Pressure-impulse law for roller imprint: margin comments

A roller with load W per unit length presses ridges of width s into a Newtonian film of viscosity η that passes at speed U. The ridges cover a fraction φ of the roller surface and are much narrower than the nip, the zone in which roller and film touch. Under the premises of comments 1 and 2, the film beneath a ridge enters with thickness h₀ and leaves with thickness h₁, where

1/h₁² − 1/h₀² = 2W/(φηs²U),   (1)

whatever the shape of the pressure profile along the nip.

1. At "ridges of width s": geometry and conventions

We work in the frame in which the roller axis is at rest. The coordinate x points in the direction of travel, y along the roller axis, and z upward from the substrate. The ridges are flat-topped and run around the circumference of the roller. They repeat along y with pitch Λ, so that φ = s/Λ, and they are separated by grooves of width Λ − s and depth D. The gap between a ridge face and the substrate is h.

All pressures are measured from the ambient pressure. The load W is the normal force on the whole roller divided by its patterned length, ridges and grooves together. Contact begins at x = x₀, where h = h₀, and ends at x = x₁, where h = h₁.

2. At "a Newtonian film": the premises

(a) The film is an incompressible Newtonian liquid. Its temperature, and with it η, is uniform in the nip. Inertia, gravity and surface tension are left out.

(b) The liquid does not slip on the substrate or on the ridges. Both move along x at speed U, and the flow is steady.

(c) Ridge face and substrate stay flat across the width s, so h is a function of x alone. The function h(x) is not prescribed: the roller and its support may deform on the scale of the nip.

(d) The lengths are ordered as h ≪ s ≪ ℓ, where ℓ is the distance along x over which gap and pressure change appreciably.

(e) The grooves are vented and not yet full. The pressure in them, and hence at both edges of each ridge, is zero.

(f) Outside the interval from x₀ to x₁ no force passes between roller and film.

3. At "thin film": from the Stokes equations to one equation for the pressure

Because h ≪ s, the viscous terms with derivatives along the film are smaller than those with derivatives across it by a factor of order (h/s)². Incompressibility makes the vertical velocity smaller than the sideways velocity by a factor of order h/s. The vertical momentum balance then limits the change of pressure across the gap to a fraction of order (h/s)² of its change along the film. To leading order the pressure is p(x, y), and the velocity components u along x and v along y obey

η ∂²u/∂z² = ∂p/∂x,   η ∂²v/∂z² = ∂p/∂y.

Premise (b) sets u = U and v = 0 at z = 0 and at z = h. Integrating twice gives

u = U − (∂p/∂x) z(h − z)/(2η),   v = −(∂p/∂y) z(h − z)/(2η).

The integral of z(h − z) over the gap is h³/6. The volume fluxes per unit width are therefore

∫u dz = Uh − (h³/(12η)) ∂p/∂x,   ∫v dz = −(h³/(12η)) ∂p/∂y.

No liquid crosses either wall and the state is steady, so the divergence of this flux in the x–y plane vanishes. With h independent of y, this is the Reynolds equation

∂/∂x (h³ ∂p/∂x) + h³ ∂²p/∂y² = 12ηU dh/dx.   (2)

4. At "much narrower than the nip": the liquid escapes sideways

The first term of (2) is of order h³p/ℓ² and the second of order h³p/s². Their ratio is (s/ℓ)², and premise (d) lets us drop the first. The liquid displaced by a ridge thus flows into the neighbouring grooves, and each cross-section x can be solved separately.

Put y = 0 at the middle of a ridge. What remains of (2) says that ∂²p/∂y² is constant across the ridge, and premise (e) requires p = 0 at y = ±s/2. The solution is the parabola

p = (6ηU/h³)(−dh/dx)(s²/4 − y²).   (3)

The pressure is positive where the gap closes, dh/dx < 0. The mean of s²/4 − y² over the ridge is s²/6, so the mean pressure on the ridge face is

⟨p⟩ = (ηs²U/h³)(−dh/dx).   (4)

Equation (3) need not vanish at x₀ and x₁, where the liquid meets the ambient pressure. The mismatch is removed by solutions of (2) with zero right-hand side and locally constant h. Of those that vanish at the ridge edges, the most slowly decaying one near the entry is cos(πy/s) exp(−π(x − x₀)/s), and its mirror image serves at the exit. The end zones therefore have a length of order s and affect a fraction of order s/ℓ of the load. They drop out in the limit (d).

5. At "the nip pressure": which pressure balances W

Three pressures have now to be kept apart: the local pressure p, its mean ⟨p⟩ over a ridge, and the nip pressure P, which is the mean over a whole pitch. The viscous normal stress on the ridge is smaller than p by a factor of order (h/s)², so p is the normal traction to the order kept. In one pitch, a strip of length dx carries the force ⟨p⟩s dx on the ridge and, by premise (e), none in the groove. Dividing by the area Λ dx gives

P(x) = φ⟨p⟩.   (5)

The ridges thus bear the nip pressure magnified by 1/φ, and this is the origin of φ in (1). By premise (f) the force balance on the roller is

W = ∫P dx, taken from x₀ to x₁.   (6)

The quotient W/φ is the load per unit length of ridge face, measured along the roller axis.

6. At "whatever the shape": the integration

Insert (4) in (5) and use d(1/h²)/dx = −(2/h³) dh/dx. The result is

d(1/h²)/dx = 2P(x)/(φηs²U).   (7)

The left side is a total derivative, and the right side is P times a constant. Integration from the entry to a point x gives

1/h(x)² − 1/h₀² = 2W G(x)/(φηs²U),   (8)

where G(x) is the integral of P from x₀ to x divided by W, that is, the share of the load carried upstream of x. By (6), G(x₁) = 1 for every profile. Setting x = x₁ in (8) proves (1).

The profile decides how the thickness falls inside the nip, through G(x), and has no influence on where it ends. The elastic problem that would determine P(x) therefore need not be solved to find h₁.

7. At "impulse": the same law in time

A cross-section of the substrate advances by dx = U dt. The pressure impulse that it receives in one passage, averaged over a pitch, is

J = ∫P dt = (1/U) ∫P dx = W/U,

and (1) becomes

1/h₁² − 1/h₀² = 2J/(φηs²).   (9)

At fixed W and U, a nip stretched to twice its length has half the pressure for twice the time. It delivers the same impulse and leaves the same thickness.

8. At "leaves with thickness h₁": a rigid roller and its exit

For a rigid roller on a rigid substrate the gap is known and (4) yields the profile. Let R be the radius at the ridge faces and hₘ the smallest gap, located at x = 0. For |x| ≪ R,

h = hₘ + x²/(2R),   P = −φηs²U x/(Rh³).   (10)

Contact begins at x₀ = −a, with a = √(2R(h₀ − hₘ)). The profile is odd in x: it is compressive upstream of the axis and tensile downstream. If the liquid clung to the ridges as far as x = +a, the two halves would cancel, giving W = 0 and h₁ = h₀, in agreement with (1).

For this roller we add the premise that the ridges separate from the film where the pressure falls to zero. Then x₁ = 0 and h₁ = hₘ. Since dh = x dx/R, the load carried by the profile (10) is

W = φηs²U ∫dh/h³, taken from h₁ to h₀, = (φηs²U/2)(1/h₁² − 1/h₀²),

which is (1) again.

The pressure peaks where d(x/h³)/dx = 0, that is, where h = 3x²/R. Together with (10) this gives h = 6h₁/5 and x = −b, with b = √(2Rh₁/5). The peak lies inside the nip if h₀ > 6h₁/5, and its height is

Pₘₐₓ = φηs²U b/(R(6h₁/5)³).   (11)

At fixed W and U, the radius does not affect h₁. It stretches the nip in proportion to √R and lowers the peak in proportion to 1/√R.

9. At "not yet full": the range of loads

Let H be the mean height of the liquid in a groove, measured from the substrate. To the order kept in comment 4, all the liquid is carried along x at speed U. The volume passing per pitch is then the same through every cross-section if

Λh₀ = sh + (Λ − s)H,   so that   H = (h₀ − φh)/(1 − φ).

The roof of the groove is at height h + D. The mean clearance above the liquid is

h + D − H = (h − h*)/(1 − φ),   with   h* = h₀ − (1 − φ)D.   (12)

Premise (e) therefore requires h₁ > h*. If h* is positive, (1) turns this into a necessary condition on the load:

W < W* = (φηs²U/2)(1/h*² − 1/h₀²).   (13)

If h* is zero or negative, the grooves have room for the whole film, and the volume balance sets no bound on W.

10. At "viscosity η": why the temperature has to be uniform

Relax premise (a) so that η varies along x on the scale ℓ but is uniform over each cross-section. Equations (3) to (7) keep their form with the local value η(x), because they were obtained one cross-section at a time. Integrating (7) now gives (1) with η replaced by an effective viscosity ηₑ, defined by

1/ηₑ = (1/W) ∫(P/η) dx.   (14)

This is a mean of 1/η weighted with the pressure, and it depends on the profile. Suppose that 1/η rises linearly from 1/η₀ at the entry to 2/η₀ at the exit, and let ξ run from 0 to 1 along the nip. A uniform profile gives η₀/ηₑ = ∫(1 + ξ) dξ = 3/2. A profile rising linearly from zero gives η₀/ηₑ = ∫2ξ(1 + ξ) dξ = 5/3. The independence of shape thus rests on the viscosity staying constant along the nip.

11. At the result: one number governs the thinning

Solving (1) for the exit thickness gives

h₁ = h₀/√(1 + Π),   with   Π = 2Wh₀²/(φηs²U).   (15)

In the same notation (8) reads h(x) = h₀/√(1 + ΠG(x)). Differentiating (15) with the other quantities held fixed gives

∂ln h₁/∂ln W = −Π/(2(1 + Π)),   ∂h₁/∂h₀ = (h₁/h₀)³.   (16)

The logarithmic derivatives with respect to U and η have the same size as the first of these and the opposite sign. A small relative error in load, speed or viscosity therefore reaches h₁ reduced by more than half. A small error in the coated thickness reaches it multiplied by (h₁/h₀)³, which is less than 1.

12. In numbers: PMMA on silicon under a heated steel roller

A PMMA film of thickness h₀ = 200 nm on a silicon wafer passes at U = 1 mm/s under a heated steel roller of radius R = 50 mm, loaded with W = 800 N/m. The ridges have width s = 2 μm and pitch Λ = 5 μm, and the grooves are D = 250 nm deep. We model the hot polymer as a Newtonian liquid with an assumed uniform viscosity η = 10000 Pa·s, so the results below are those of this model.

The ridge fraction is φ = 0.40 and the impulse is J = 0.800 MPa·s. Equation (15) gives Π = 4 and

h₁ = 89.4 nm.

By (12) and (13) the grooves would be full at h* = 50 nm, which takes a load W* = 3000 N/m. The applied load is below this bound, and the mean clearance in the grooves at the exit is 65.7 nm. The two sensitivities (16) are −0.400 and 0.0894.

If roller and wafer are treated as rigid, as in comment 8, the nip is a = 105 μm long and is crossed in 0.105 s. The nip pressure peaks at 10.9 MPa, a distance b = 42.3 μm upstream of the axis. With b taken for ℓ, the small ratios of premise (d) are h₀/s = 0.10 and s/ℓ = 0.047. Halfway through the nip, (10) gives a thickness of 117 nm.

Now let a compliant support spread the same load over an assumed length L = 1 mm, with an assumed profile that rises linearly from zero at the entry. The passage takes 1 s, and the peak pressure is 2W/L = 1.60 MPa. Here G = ξ², so by (8) the film is still 141 nm thick halfway through. At the exit G = 1, and the film leaves this nip, as it leaves the rigid one, with a thickness of 89.4 nm.

The plot below follows the film thickness against the fraction ξ of the nip passed, for the rigid roller, the linearly rising profile and a uniform profile (G = ξ), all with h₀ = 200 nm and Π = 4. The film thins late under the rising profile, which carries most of its load near the exit, and earlier under the other two. The three curves differ inside the nip but meet at the same h₁ = 89.4 nm, as (1) requires.

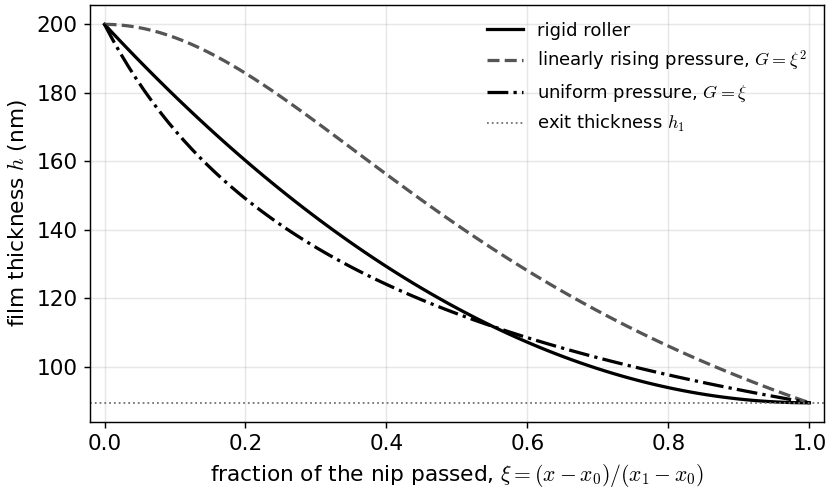

